Dear Clara,

You asked how a stack of solar cells can reach the Landsberg efficiency once its layers are non-reciprocal. The derivation below fixes the premises, finds the thermodynamic bound, and adds up the power of the stack stage by stage. The sum converges to the bound.

## 1. Premises and conventions

The source is a black body at temperature $T_s$. The surroundings and all cells are at $T_a<T_s$, and $x=T_a/T_s$. Photon energy is $E$, and $n$ is the mean photon number per mode. I write

$$b(z)=\frac{1}{e^{z}-1},\qquad n_s(E)=b\!\left(\frac{E}{k_BT_s}\right),\qquad n_a(E)=b\!\left(\frac{E}{k_BT_a}\right).$$

*Full concentration* means that every mode arriving at the front face carries $n_s$. Every mode arriving at the rear face carries $n_a$. Both faces and all planes between the stages have the same area and the same number of modes. For a full hemisphere with two polarisations, the photon flux per area is

$$\Phi=C\int E^2\,n(E)\,dE,\qquad C=\frac{2\pi}{h^3c^2}.$$

*Efficiency* is electrical power divided by incident source power. Radiation that leaves the converter earns no credit.

There are $N$ stages, numbered from the front, with band gaps $E_1>E_2>\dots>E_N$. Each stage has its own pair of terminals and obeys four rules:

1. An absorbed photon makes one electron–hole pair, and recombination is purely radiative.
2. Carriers are at $T_a$ and are extracted without resistance. At voltage $V_i$ the pairs have chemical potential $\mu_i=qV_i$, where $q$ is the elementary charge.
3. Below its gap a stage is transparent in both directions.
4. Above its gap a stage absorbs everything that comes from the front, emits to the rear alone, and lets light from the rear pass to the front.

Rule 4 needs a check against thermodynamics. Let $S_{jl}$ be the scattering amplitude from incoming channel $l$ to outgoing channel $j$. Energy conservation gives the absorptance of channel $l$ as $A_l=1-\sum_j|S_{jl}|^2$. In equilibrium at $T_a$ every outgoing channel must carry $n_a$. Emission has to supply what scattering does not, so the emissivity is $e_j=1-\sum_l|S_{jl}|^2$. With the channels ordered (front, rear), rule 4 is

$$S=\begin{pmatrix}0&1\\0&0\end{pmatrix},\qquad (A_f,A_r)=(1,0),\qquad (e_f,e_r)=(0,1).$$

The layer therefore respects both energy conservation and equilibrium. A reciprocal layer has $S=S^{T}$, which forces $e_j=A_j$. The matrix above is not symmetric, and that is where non-reciprocity enters.

At bias, an emitting channel with $e=1$ carries the generalised Planck occupation

$$n(E,\mu)=b\!\left(\frac{E-\mu}{k_BT_a}\right),\qquad \mu<E .$$

## 2. The bound to be reached

I take the radiation in each mode as thermal in its statistics and uncorrelated with other modes. Its entropy is then

$$s(n)=k_B\left[(1+n)\ln(1+n)-n\ln n\right],\qquad s'(n)=k_B\ln\!\left(1+\frac1n\right).$$

Consider any steady converter with the incoming radiation of Section 1. It delivers work at rate $P$ and heat at rate $Q$ to the surroundings at $T_a$. Summed over modes, with all quantities as rates,

$$P=\sum E\,n_{\rm in}-\sum E\,n_{\rm out}-Q,$$
$$\frac{Q}{T_a}+\sum s(n_{\rm out})-\sum s(n_{\rm in})=\dot S_{\rm gen}\ge 0 .$$

Eliminate $Q$ and define $f(n)=En-T_as(n)$:

$$P=\sum f(n_{\rm in})-\sum f(n_{\rm out})-T_a\dot S_{\rm gen}.$$

The derivative $f'(n)=E-k_BT_a\ln(1+1/n)$ vanishes at $n=n_a$. The second derivative $k_BT_a/[n(n+1)]$ is positive. Hence $f(n_{\rm out})\ge f(n_a)$ in every outgoing mode. The incoming front modes carry $n_s$ and the incoming rear modes carry $n_a$, so one set of $f(n_a)$ cancels:

$$P=P_L-T_a\dot S_{\rm gen}-X,\qquad P_L=\sum_{\rm front}\left[f(n_s)-f(n_a)\right]. \tag{1}$$

Here $X=\sum[f(n_{\rm out})-f(n_a)]\ge0$ is the work still available in the outgoing light. Both deductions are non-negative, so $P\le P_L$.

To evaluate $P_L$ we need two fluxes of black-body radiation. The energy flux is

$$C\int_0^\infty E^3\,b\!\left(\frac{E}{k_BT}\right)dE=C(k_BT)^4\,\frac{\pi^4}{15}=\sigma T^4 .$$

For the entropy flux $J_S$, note that $s'(n)=E/T$ along the black-body family. Therefore $dJ_S=d(\sigma T^4)/T=4\sigma T^2\,dT$. With $J_S=0$ at $T=0$ this integrates to $J_S=\tfrac43\sigma T^3$. Per unit area,

$$P_L=\sigma(T_s^4-T_a^4)-\tfrac43\,\sigma T_a(T_s^3-T_a^3).$$

Division by $\sigma T_s^4$ gives the Landsberg efficiency

$$\eta_L=1-x^4-\tfrac43x+\tfrac43x^4=1-\tfrac43x+\tfrac13x^4. \tag{2}$$

So far this is a ceiling. Whether the stack gets there is a separate question.

## 3. Photon balance of one stage

Follow the light downward. Stage 1 absorbs the source light above $E_1$ and emits to the rear with occupation $n(E,\mu_1)$ for $E>E_1$. Stage 2 has a smaller gap, so it absorbs all of that emission. It also absorbs the source light between $E_2$ and $E_1$, which stage 1 let through. The pattern repeats. With $E_0=\infty$, the net pair-extraction rate of stage $i$ per area is

$$\Gamma_i=C\left[\int_{E_i}^{E_{i-1}}\!E^2n_s\,dE+\int_{E_{i-1}}^{\infty}\!E^2n(E,\mu_{i-1})\,dE-\int_{E_i}^{\infty}\!E^2n(E,\mu_i)\,dE\right].$$

For $i=1$ the middle term is absent. Ambient light entering from the rear crosses the whole stack without being absorbed, so it appears in no $\Gamma_i$. The electrical power is $P=\sum_i\mu_i\Gamma_i$.

## 4. Choosing the voltages

Dissipation tells us which voltages to use. Take a mode of energy $E$ that enters stage $i$ with occupation $n'$ and leaves with $n_i=n(E,\mu_i)$, where $n'>n_i$. Each net absorbed photon delivers work $\mu_i$ and heat $E-\mu_i$. Any occupation $n$ can be labelled by the chemical potential $\mu(n)$ for which $n=n(E,\mu)$, which means $T_as'(n)=E-\mu(n)$. The entropy generated in the stage, times $T_a$, is then

$$(E-\mu_i)(n'-n_i)-T_a\left[s(n')-s(n_i)\right]=\int_{n_i}^{n'}\left[\mu(n)-\mu_i\right]dn. \tag{3}$$

This is at most $[\mu(n')-\mu_i](n'-n_i)$. Loss per photon is therefore bounded by the drop in chemical potential at the stage. We want every drop to be small, including the first one, when source light meets its first absorber.

Source light at energy $E$ has the label $\mu$ that solves $(E-\mu)/T_a=E/T_s$, so $\mu=(1-x)E$. Fresh light enters stage $i$ at energies from $E_i$ upward to $E_{i-1}$. I therefore set

$$\mu_i=(1-x)E_i. \tag{4}$$

For $i\ge2$ the drop seen by fresh light is then at most $(1-x)(E_{i-1}-E_i)$. The drop seen by light handed down from stage $i-1$ equals the same quantity. Both shrink with the gap spacing. Condition $\mu_i<E$ holds for all emitted photons because $E\ge E_i>\mu_i$.

## 5. The fluxes in closed form

Measure energies in units of $k_BT_s$, with $u=E/k_BT_s$ and $a_i=E_i/k_BT_s$. Define the series

$$L_p(a)=\sum_{m=1}^{\infty}\frac{e^{-ma}}{m^p},\qquad L_p'(a)=-L_{p-1}(a),\qquad L_0(a)=b(a).$$

Let $G(a)$ be the integral of $u^2n$ for the emission of a stage with gap $a$ and the voltage (4). Substituting $u=a+xt$ turns the exponent $[u-(1-x)a]/x$ into $a+t$:

$$G(a)=x\int_0^\infty\frac{(a+xt)^2}{e^{a+t}-1}\,dt=x\sum_{m=1}^\infty e^{-ma}\int_0^\infty(a+xt)^2e^{-mt}\,dt .$$

The elementary integrals give

$$G(a)=x\,a^2L_1(a)+2x^2a\,L_2(a)+2x^3L_3(a).$$

The source light above $a$ is the same expression with $x$ replaced by 1, since (4) then gives $\mu=0$ and the emitter is at $T_s$. The difference between source light and emission is

$$D(a)=(1-x)a^2L_1(a)+2(1-x^2)a\,L_2(a)+2(1-x^3)L_3(a). \tag{5}$$

In the balance of Section 3, the source light in the window is a difference of two "above gap" fluxes, and the two emission terms are $G(a_{i-1})$ and $G(a_i)$. Everything combines into

$$\Gamma_i=C(k_BT_s)^3\left[D(a_i)-D(a_{i-1})\right],\qquad D(a_0)=0. \tag{6}$$

Differentiating (5) with the rule for $L_p'$, the terms in $aL_1$ combine to $2(1-x)-2(1-x^2)=-2x(1-x)$. Those in $L_2$ combine to $2(1-x^2)-2(1-x^3)=-2x^2(1-x)$. The result is

$$D'(a)=-(1-x)\left[a^2b(a)+2xa\,L_1(a)+2x^2L_2(a)\right]<0 .$$

So $D$ decreases with $a$. Because $a_i<a_{i-1}$, every $\Gamma_i$ is positive, and each stage works as a generator at its voltage (4).

## 6. Adding up the stack

The incident power is $C(k_BT_s)^4\pi^4/15$. Equations (4) and (6) give the efficiency

$$\eta_N=\frac{15}{\pi^4}(1-x)\sum_{i=1}^{N}a_i\left[D(a_i)-D(a_{i-1})\right].$$

Choose equally spaced gaps, $a_i=(N+1-i)\delta$, so that the lowest gap is $\delta$ and the highest is $N\delta$. Collect the factors that multiply each $D(a_i)$, with $a_{N+1}=0$. Each one is $a_i-a_{i+1}=\delta$, and therefore

$$\eta_N=\frac{15}{\pi^4}(1-x)\,\delta\sum_{j=1}^{N}D(j\delta). \tag{7}$$

This is a Riemann sum. Since $D$ is decreasing,

$$\int_{\delta}^{(N+1)\delta}D\,da\;\le\;\delta\sum_{j=1}^{N}D(j\delta)\;\le\;\int_0^{N\delta}D\,da. \tag{8}$$

Now let the stack become infinite with $\delta\to0$ and $N\delta\to\infty$: the gaps become dense and cover the whole spectrum. Both outer integrals tend to $\int_0^\infty D\,da$. The series are integrated term by term, which is allowed because all terms are positive:

$$\int_0^\infty a^rL_p(a)\,da=\sum_{m=1}^\infty\frac{r!}{m^{p+r+1}}=r!\,\zeta(p+r+1).$$

All three terms of (5) have $p+r=3$, so each gives $\zeta(4)=\pi^4/90$ with a total prefactor of 2:

$$\int_0^\infty D\,da=2\zeta(4)\left[(1-x)+(1-x^2)+(1-x^3)\right]=\frac{\pi^4}{45}\left(3-x-x^2-x^3\right).$$

The efficiency of the infinite stack is

$$\eta_\infty=\frac{(1-x)(3-x-x^2-x^3)}{3}=\frac{3-4x+x^4}{3}=1-\frac43x+\frac13x^4. \tag{9}$$

In the product, $-x^2-x^3$ cancels against $+x^2+x^3$. Equation (9) is identical to (2): **the stack reaches the Landsberg limit.**

The entropy statement follows at once from (1). There $P_L-P$ is the sum of two non-negative terms, $T_a\dot S_{\rm gen}$ and $X$. The sum tends to zero, so each term does. The infinite stack generates vanishing entropy per unit of incident energy, and its outgoing light has no work left in it.

Heat is still rejected. With $\dot S_{\rm gen}=0$, the heat flow is $T_a$ times the entropy flux brought in by the source less the flux emitted by the last stage. As a fraction of the incident power it is $\tfrac43(x-x^4)$. The last stage radiates the fraction $x^4$, and the three shares add up to 1.

## 7. What reciprocity would cost

For comparison, take a reciprocal stack with infinitely many cells. Each cell serves one narrow band, absorbs it fully from the front, and has a rear mirror. Full absorption means $A_f=1$, and reciprocity then demands $e_f=1$. The emission goes back to the source, and no later stage can use it.

Let $v=(E-\mu)/k_BT_a$, so that $\mu=k_BT_s(u-xv)$. The work per mode, in units of $k_BT_s$, is

$$p(v)=(u-xv)\left[b(u)-b(v)\right].$$

It vanishes at $v=u$ (open circuit) and at $v=u/x$ (short circuit), and it is positive between them. Setting $p'(v)=0$ with $b'(v)=-1/[4\sinh^2(v/2)]$ gives

$$\frac{u/x-v}{4\sinh^2(v/2)}=b(u)-b(v)=\frac{\sinh[(v-u)/2]}{2\sinh(u/2)\sinh(v/2)} .$$

Multiply by $4\sinh^2(v/2)\sinh(u/2)$ and use $2\sinh\alpha\sinh\beta=\cosh(\alpha+\beta)-\cosh(\alpha-\beta)$:

$$\cosh\!\left(v-\frac u2\right)=\cosh\frac u2+\left(\frac ux-v\right)\sinh\frac u2. \tag{10}$$

Between $v=u$ and $v=u/x$ the left side rises and the right side falls. There is one solution $v^*(u)$, and it is the maximum. The best efficiency of this reciprocal stack is

$$\eta_{\rm rec}=\frac{15}{\pi^4}\int_0^\infty u^2\,p(v^*(u))\,du. \tag{11}$$

Equation (10) is solved by iteration: insert $v=u$ on the right, take the inverse hyperbolic cosine to get a new $v$, and repeat.

## 8. Numerical illustration

Take a source at 6000 K and cells at 300 K, so $x=$ 0.0500. Full concentration puts 7350 W/cm² on the front face. For the infinite non-reciprocal stack, equation (9) gives

$$\eta_\infty=1-\tfrac43x+\tfrac13x^4,$$

which evaluates to **93.3 %**, or 6860 W/cm² of electrical power. The cells reject 6.67 % of the incident power as heat, and the last stage radiates 6.25 × 10⁻⁴ %.

The reciprocal stack of Section 7, at the same temperatures, stops at 86.8 % according to (11). Passing the emission onward instead of returning it is worth 6.5 percentage points.

A finite model stack shows the approach to the limit. Assume 100 stages with gaps spaced by 0.05 eV, from 0.05 eV up to 5.00 eV. The voltage rule (4) sets a stage with a gap of 1 eV to 0.950 V. Equation (7) then gives 91.5 %. This finite non-reciprocal stack lies below the Landsberg value and above the optimum of the infinite reciprocal one.

Each curve has a maximum, which moves up towards the Landsberg limit and to smaller gap spacing as the number of stages $N$ grows. The curves show the efficiency (7) against the spacing, which is also the lowest gap, for a source at 6000 K and cells at 300 K. To the left of the maximum the gaps cover too little of the spectrum, and to the right they are too coarse, so the limit requires both dense gaps and full coverage.

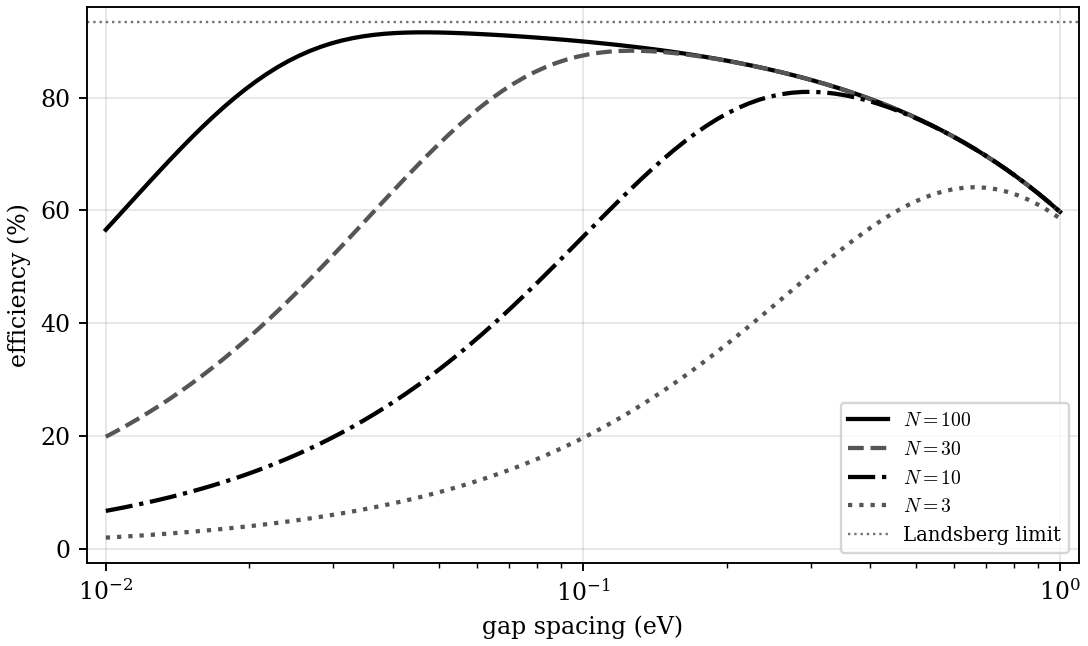

With best wishes,

Martin